# Reading the orbital gap from a numerical instability

Three real-time runs came out today. Each follows one occupied-virtual orbital pair after a weak kick, in a linearised model with a local density functional. The propagator is modified midpoint (MMUT) with a 1 as step and no restarts. The orbital gap $\Delta$ differs from run to run, and the coupling was adjusted each time to keep the excitation energy at $\hbar\omega = 12.35$ eV. I left the gaps off the panel titles to see whether the curves would give them back.

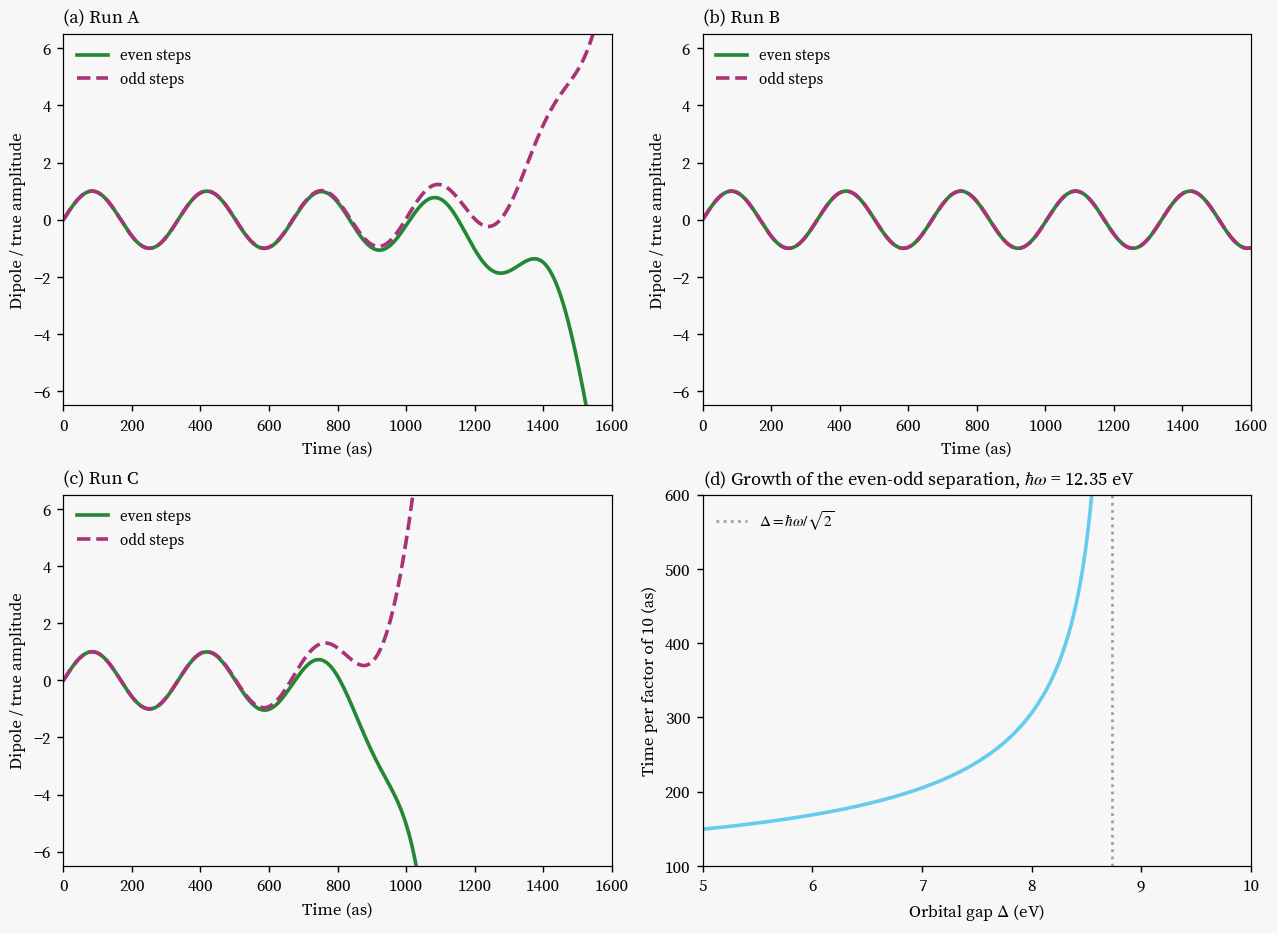

The first two oscillations are no use. Laid over each other, (a), (b) and (c) agree there in period and height. That makes sense: for one pair, $\hbar^2\omega^2=\Delta(\Delta+4K)$, where $K$ is the Hartree-exchange-correlation coupling. A small gap with a strong coupling rings at the same frequency as a large gap with a weak one.

What differs is when green and magenta part. Each MMUT step carries the density matrix from step $n-1$ to $n+1$, using the potential of step $n$. An error that changes sign at every step therefore feels a potential made by its own opposite. For that error the coupling enters with reversed sign, and if $4K>\Delta$ it grows at a rate $\gamma$ given by $\hbar^2\gamma^2=\Delta(4K-\Delta)$.

Subtract the two relations and $K$ drops out:

$$\hbar^2\omega^2-\hbar^2\gamma^2=2\Delta^2 .$$

So the good part of the signal and the bad part together should fix the gap.

**Run A.** I measured the vertical distance between the two curves at 1200 as and again at 1500 as. It grows from about 1 to about 10, a factor of ten in 300 as. Then

$$\hbar\gamma\approx\frac{2.303\times658.2\ \text{eV as}}{300\ \text{as}}=5.05\ \text{eV},$$

$$\Delta\approx\sqrt{\frac{12.35^2-5.05^2}{2}}\ \text{eV}\approx 8.0\ \text{eV}.$$

The light blue curve in (d) is this same relation, so going across at 300 as and down gives the same answer. It is steep there, which helps: misjudging the interval by 20 as moves the gap by only about 0.1 eV. The coupling follows too, $4K\approx12.35^2/8.0-8.0\approx11$ eV, larger than the gap, as growth requires.

**Run C.** Here the distance is about 1 already at 800 as. I looked for the time at which it reaches 10, took the interval to (d), and marked the gap on the axis. It lies roughly 1 eV to the left of run A's.

**Does C fail sooner because its error grows faster, or because it starts larger?** The separation itself starts at zero in both runs: the error also has a decaying part, which at first cancels the growing one in the dipole. After one tenfold interval the decaying part is only 1% of the growing one, so where I measured, a single exponential is left. I can run that one backwards. In A, 1200 as holds four tenfold intervals, so the growing part began near $10^{-4}$ of the signal. In C, 800 as also holds four of its own, shorter intervals: $10^{-4}$ again. The difference in breakdown time comes mainly from the growth rate, which is what the gap estimate needs.

**Run B.** No separation to measure, so only a bound. Suppose a growing part started near $10^{-4}$ here too. A distance of 0.1 would show in (b), and none does by 1600 as, so that part has grown by less than three factors of ten. Each factor must take longer than about 530 as, which in (d) means a gap above roughly 8.5 eV. Beyond the dotted line there is no growth at all, and every gap there would draw the same panel (b) at this $\omega$.

So the run I would have called the best is the one that says least about its orbitals. The two spoiled ones give both $\Delta$ and $K$, which the clean oscillation combines into a single frequency.

Note for later: this works because there is only one pair. In a molecule the pairs couple, and the growth rate then belongs to a mixture of them, so I can't turn it into a single orbital gap this way.